## Thermal wave admittance and reflection: limits and scaling

### 1. Premises and the two formulas

Heat flows along $x$, normal to a plane interface at $x=0$. Medium 1 fills $x<0$ and medium 2 lies at $x>0$. The temperature oscillation about the mean is small enough for all coefficients to be constants. Each medium $j$ obeys energy conservation and the Cattaneo law,

$$C_j\,\partial_t T+\partial_x q=0,\qquad \tau_j\,\partial_t q+q=-\kappa_j\,\partial_x T ,$$

with heat capacity per volume $C_j$, conductivity $\kappa_j$ and relaxation time $\tau_j$, all positive. Fields vary as $e^{-i\omega t}$ with $\omega>0$, and square roots are principal.

For a wave $e^{ikx}$ the two equations become $\omega C T=kq$ and $(1-i\omega\tau)q=-i\kappa kT$. Eliminating $q/T$ gives $k^2=i\omega C(1-i\omega\tau)/\kappa$. The admittance $Y=q/T=\omega C/k$ is then

$$Y(\omega)=\sqrt{\kappa C}\,\sqrt{\frac{-i\omega}{1-i\omega\tau}} .$$

The principal root has its phase between $-\pi/4$ and 0, so $k=\omega C/Y$ has a positive imaginary part, and the wave decays towards $+x$. A wave travelling towards $-x$ has $q/T=-Y$.

Let medium 2 first be a half-space in perfect contact, so that $T$ and $q$ are continuous. An incident temperature wave of unit amplitude produces a reflected amplitude $r$ and a transmitted amplitude $t$:

$$1+r=t,\qquad Y_1(1-r)=Y_2t .$$

Hence

$$r=\frac{Y_1-Y_2}{Y_1+Y_2}=\frac{1-y}{1+y},\qquad y=\frac{Y_2}{Y_1}.$$

The reflected heat flux, relative to the incident one, is $-r$. Interchanging the media turns $r$ into $-r$. The phase of $y$ lies between $-\pi/4$ and $\pi/4$, so $\operatorname{Re}y>0$ and $|r|<1$.

### 2. Dimensional analysis

The half-space problem contains seven quantities: $\omega$ and the three coefficients of each medium. Lengths on the two sides can be assigned separate dimensions $L_1$ and $L_2$, because the interface conditions contain $T$ and $q$ but no length along $x$. With $A$ the dimension of $q/T$ and $t_0$ that of time,

$$[\kappa_j]=A L_j,\qquad [C_j]=A\,t_0/L_j,\qquad [\tau_j]=t_0,\qquad [\omega]=1/t_0 .$$

Four independent dimensions leave three groups:

$$\Omega=\omega\tau_1,\qquad s=\frac{\tau_2}{\tau_1},\qquad \beta=\sqrt{\frac{\kappa_2C_2}{\kappa_1C_1}} .$$

Conductivity and heat capacity therefore enter $r$ through their product, the square of the effusivity $e_j=\sqrt{\kappa_jC_j}$. The explicit ratio is

$$y=\beta\sqrt{\frac{1-i\Omega}{1-is\Omega}} .$$

Changing $\kappa_2$ or $C_2$ moves $\beta$ alone, and changing $\tau_2$ moves $s$ alone. The corresponding limits for the coefficients of medium 1 follow from the interchange rule $r\to-r$.

A contact resistance $R$ has dimension $1/A$, and a film thickness $d$ in medium 2 has dimension $L_2$. They add one group each:

$$\rho=\frac{R\,e_1}{\sqrt{\tau_1}},\qquad \eta=\frac{C_2d^2}{\kappa_2\tau_1}.$$

### 3. Regimes of one medium

For $\omega\tau\ll1$, expanding $(1-i\omega\tau)^{-1/2}$ gives

$$Y=e\sqrt{-i\omega}\left[1+\frac{i\omega\tau}{2}+O(\omega^2\tau^2)\right].$$

The effusivity sets the leading term, whose phase is $-\pi/4$.

For $\omega\tau\gg1$, write $Y=Y_\infty(1+i/\omega\tau)^{-1/2}$. Then

$$Y=Y_\infty\left[1-\frac{i}{2\omega\tau}+O\!\left(\frac1{\omega^2\tau^2}\right)\right],\qquad Y_\infty=\frac{e}{\sqrt\tau}=Cv,\qquad v=\sqrt{\frac{\kappa}{C\tau}} .$$

The leading term is the heat capacity times the wave speed. In the same limit $k=(\omega/v)\sqrt{1+i/\omega\tau}$ has the imaginary part $1/(2v\tau)$, so the amplitude decays over the length $2v\tau$.

The two asymptotes of $|Y|$, namely $e\sqrt\omega$ and $e/\sqrt\tau$, meet at $\omega\tau=1$. There $|Y|=2^{-1/4}Y_\infty$ and the phase is $-\pi/8$.

### 4. Regimes of the reflection coefficient

The corrections below use $dr/dy=-2/(1+y)^2$.

**Low frequency.** For $\Omega\ll1$ and $s\Omega\ll1$, $y=\beta[1-i\Omega(1-s)/2+\dots]$, and

$$r=\frac{1-\beta}{1+\beta}+\frac{i\beta}{(1+\beta)^2}\,\omega(\tau_1-\tau_2)+\dots$$

The leading term $r_0$ is the Fourier result. Relaxation first enters as a term in quadrature.

**High frequency.** Let $\gamma=Y_{2\infty}/Y_{1\infty}=\beta/\sqrt s$. For $\Omega\gg1$ and $s\Omega\gg1$, $y=\gamma[1+(i/2\Omega)(1-1/s)+\dots]$, and

$$r=\frac{1-\gamma}{1+\gamma}+\frac{i\gamma}{(1+\gamma)^2}\left(\frac1{\omega\tau_2}-\frac1{\omega\tau_1}\right)+\dots$$

The leading term $r_\infty$ compares the products $C_jv_j$.

**Between the two relaxation rates.** For $s\ll1$ there is a window $1\ll\Omega\ll1/s$ in which medium 1 carries waves while medium 2 still diffuses heat:

$$y=\beta\sqrt{-i\Omega}\left[1+\frac{i}{2\Omega}+\frac{is\Omega}{2}+\dots\right].$$

The ratio grows as $\sqrt\omega$ there. For $s\gg1$ the window is $1/s\ll\Omega\ll1$, with the leading term $y=\beta/\sqrt{-is\Omega}$.

**Effusivity ratio.** Put $y=\beta w$. Then

$$r=1-2\beta w+O(\beta^2)\quad(\beta\to0),\qquad r=-1+\frac{2}{\beta w}+O(\beta^{-2})\quad(\beta\to\infty).$$

Since $|w|^4=(1+\Omega^2)/(1+s^2\Omega^2)$ runs monotonically from 1 to $1/s^2$, the first form holds at every frequency if both $\beta$ and $\gamma$ are small. The second holds at every frequency if both are large. The crossover lies at $|y|=1$.

**Relaxation ratio.** At fixed $\Omega$, the limit $s\to0$ makes medium 2 a Fourier conductor. With $y_0=\beta\sqrt{1-i\Omega}$,

$$r=\frac{1-y_0}{1+y_0}-\frac{is\Omega\,y_0}{(1+y_0)^2}+O(s^2).$$

In the opposite limit,

$$r=1-2\beta\sqrt{\frac{1+i/\Omega}{s}}+O(1/s)\qquad(s\to\infty).$$

The relaxation of medium 2 crosses over at $s\Omega=1$. At $s=1$ the frequency cancels from $y$, and $r=r_0$ for all $\omega$. Near this point

$$r=r_0-\frac{i\beta\Omega\,(s-1)}{(1+\beta)^2(1-i\Omega)}+O\big((s-1)^2\big).$$

### 5. Centre of the crossover and reversal of sign

The phase of $y$ is $-\tfrac12(\arctan\Omega-\arctan s\Omega)$. For $s\neq1$, setting its derivative to zero gives $\Omega^2=1/s$. The phase difference is thus largest in magnitude at

$$\omega=\frac1{\sqrt{\tau_1\tau_2}},$$

where $|y|=\sqrt{\beta\gamma}$, the geometric mean of its two limits.

The real part of the reflection coefficient is

$$\operatorname{Re}r=\frac{|Y_1|^2-|Y_2|^2}{|Y_1+Y_2|^2}.$$

It vanishes when $\beta^4(1+\Omega^2)=1+s^2\Omega^2$, which gives

$$\omega_m\tau_1=\sqrt{\frac{1-\beta^4}{\beta^4-s^2}} .$$

A positive solution requires $s<\beta^2<1$ or $s>\beta^2>1$. In other words, the order of the effusivities must be opposite to that of the products $C_jv_j$. For $\beta^4\ll1$ and $s\ll\beta^2$ the reversal moves to $\omega_m\tau_1\simeq1/\beta^2$.

At $\omega_m$ the admittances have equal moduli but different phases, so

$$r(\omega_m)=i\tan\!\left[\frac{\arctan(\omega_m\tau_1)-\arctan(\omega_m\tau_2)}{4}\right].$$

The sign of $\operatorname{Re}r$ changes without $r$ passing through zero.

### 6. Contact resistance

Let the temperature drop at the interface be $Rq$. The first interface condition becomes $1+r-t=RY_2t$, while the flux condition is unchanged. Solving the pair gives

$$r=1-\frac{2Y_2}{Y_1+Y_2+RY_1Y_2}.$$

The two regimes are

$$r=\frac{Y_1-Y_2}{Y_1+Y_2}+\frac{2RY_1Y_2^2}{(Y_1+Y_2)^2}+O(R^2),\qquad r=1-\frac{2}{RY_1}+O(R^{-2}).$$

They meet where $R=|1/Y_1+1/Y_2|$. Both the real and the imaginary part of $1/Y_j=\sqrt{1+i/\omega\tau_j}/Y_{j\infty}$ fall with frequency. A crossover frequency $\omega_R$ therefore exists if $R>1/Y_{1\infty}+1/Y_{2\infty}$, and it is then unique. If it falls where both media are diffusive,

$$\omega_R\simeq\frac{1}{R^2}\left(\frac1{e_1}+\frac1{e_2}\right)^2 .$$

Resistance also acts on the reversal of sign. In the high-frequency limit $r$ is negative if

$$R<R_*=\frac1{Y_{1\infty}}-\frac1{Y_{2\infty}} .$$

For $\gamma>1$ the threshold $R_*$ is positive. A larger resistance makes the high-frequency limit positive.

### 7. Film thickness

Let medium 2 end at $x=d$, where no heat leaves. The temperature in the film is proportional to $\cos k_2(x-d)$, and the Cattaneo law gives the input admittance

$$Y_{\rm in}=-iY_2\tan(k_2d)=Y_2\,\frac{1-E}{1+E},\qquad E=e^{2ik_2d}.$$

This replaces $Y_2$ in the formulas of Sections 1 and 6.

**Thin film.** For $|k_2d|\ll1$,

$$Y_{\rm in}=-i\omega C_2d\left[1+\frac{(k_2d)^2}{3}+\dots\right].$$

The leading term is $-i\omega$ times the heat capacity of the film per area. As $\omega\to0$,

$$r\simeq1-2\sqrt{-i\omega}\,\frac{C_2d}{e_1}=1-2\beta\sqrt{-i\eta\Omega},$$

so the low-frequency limit is 1 instead of $r_0$.

**Thick film.** For $|E|\ll1$ and perfect contact,

$$r=\frac{1-y}{1+y}+\frac{4yE}{(1+y)^2}+O(E^2).$$

The correction is the wave that has crossed the film twice.

The thin-film regime ends near $|k_2d|=1$, which is reached at $\omega_d\simeq\kappa_2/(C_2d^2)$ if $\omega_d\tau_2\ll1$, and at $\omega_d\simeq v_2/d$ if $\omega_d\tau_2\gg1$. The two expressions coincide at $d=v_2\tau_2$.

### 8. Numbers for a graphite–aluminium model

Consider a model pair at 100 K: a layered crystal of the graphite kind, with heat flowing along its layers, joined to a metal film of the aluminium kind. All transport coefficients in the following table are assumed, and the results belong to this model.

| Assumed quantity | Medium 1 | Medium 2 |
|---|---|---|
| $\kappa$ in W/(m K) | 3000 | 300 |
| $C$ in J/(m³ K) | 3 × 10⁵ | 1.3 × 10⁶ |
| $\tau$ in ps | 1000 | 1 |

The film thickness is set to 5000 nm. For the case with contact resistance, the assumed value is $R=$ 10⁻⁸ m² K/W.

The groups are $\beta=$ 0.658, $s=$ 0.00100, $\gamma=$ 20.8, $\rho=$ 9.49 and $\eta=$ 108. The wave speeds are $v_1=$ 3160 m/s and $v_2=$ 1.52 × 10⁴ m/s. The high-frequency admittances are $Y_{1\infty}=$ 9.49 × 10⁸ W/(m² K) and $Y_{2\infty}=$ 1.97 × 10¹⁰ W/(m² K).

For perfect contact and a half-space, $r_0=$ 0.206 and $r_\infty=$ −0.908. Medium 1 has the larger effusivity but the smaller product $Cv$, so the condition $s<\beta^2<1$ is met and the sign reverses.

| Crossover | Condition | $\omega$ in s⁻¹ |
|---|---|---|
| film thin to thick | $\omega=\kappa_2/(C_2d^2)$ | 9.23 × 10⁶ |
| contact resistance, half-space | $\omega=(1/e_1+1/e_2)^2/R^2$ | 7.05 × 10⁷ |
| relaxation of medium 1 | $\omega\tau_1=1$ | 1.00 × 10⁹ |
| sign reversal, perfect contact | $\omega=\omega_m$ | 2.08 × 10⁹ |
| largest phase difference | $\omega=1/\sqrt{\tau_1\tau_2}$ | 3.16 × 10¹⁰ |
| relaxation of medium 2 | $\omega\tau_2=1$ | 1.00 × 10¹² |

At $\omega_m$ the half-space coefficient is $r=$ 0.288 $i$. Its modulus exceeds $r_0$ even though its real part is zero. The film factor there is $|E|=$ 6.2 × 10⁻¹⁰, so for perfect contact the film reproduces the half-space value up to a term of this order.

The resistance threshold is $R_*=$ 1.00 × 10⁻⁹ m² K/W. The assumed $R$ exceeds it, and the high-frequency limit becomes 0.810 instead of −0.908.

The next table evaluates the full formulas, without the expansions. Its columns compare the half-space in perfect contact with the film behind the assumed contact resistance.

| $\omega\tau_1$ | $\operatorname{Re}r$, half-space | $\operatorname{Im}r$, half-space | $\operatorname{Re}r$, film and $R$ | $\operatorname{Im}r$, film and $R$ |
|---|---|---|---|---|
| 0.001 | 0.206 | 0 | 0.691 | 0.198 |
| 0.01 | 0.206 | 0.002 | 0.355 | 0.006 |
| 0.1 | 0.205 | 0.024 | 0.639 | -0.150 |
| 1 | 0.127 | 0.196 | 0.805 | -0.052 |
| 10 | -0.396 | 0.329 | 0.815 | -0.003 |
| 100 | -0.781 | 0.163 | 0.811 | 0.001 |
| 1000 | -0.899 | 0.039 | 0.810 | 0 |
| 10000 | -0.908 | 0.004 | 0.810 | 0 |

The half-space column changes sign between $\omega\tau_1=$ 1 and $\omega\tau_1=$ 10, on either side of $\omega_m\tau_1=$ 2.08. With the film and the assumed resistance, the real part is positive at every listed frequency. At the low end the film's finite heat capacity drives $r$ towards 1, and at the high end the resistance keeps the real part positive.

The half-space in perfect contact is compared with the film behind the contact resistance in a plot of $r$ against $\omega\tau_1$, for the model pair with $d=$ 5000 nm and $R=$ 10⁻⁸ m² K/W. The real part for the half-space crosses zero at $\omega_m\tau_1=$ 2.08, where its imaginary part is 0.288. With the film and the resistance, the real part passes through a minimum at low frequency but stays positive over the whole range shown.

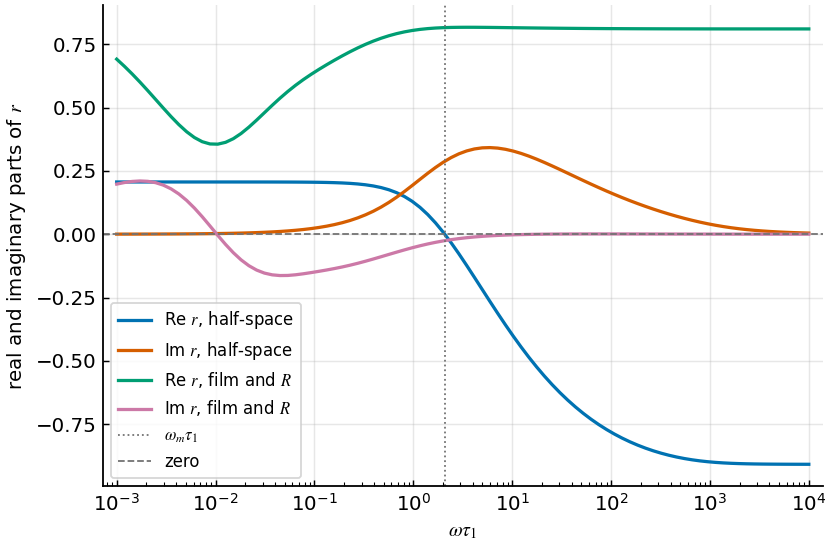

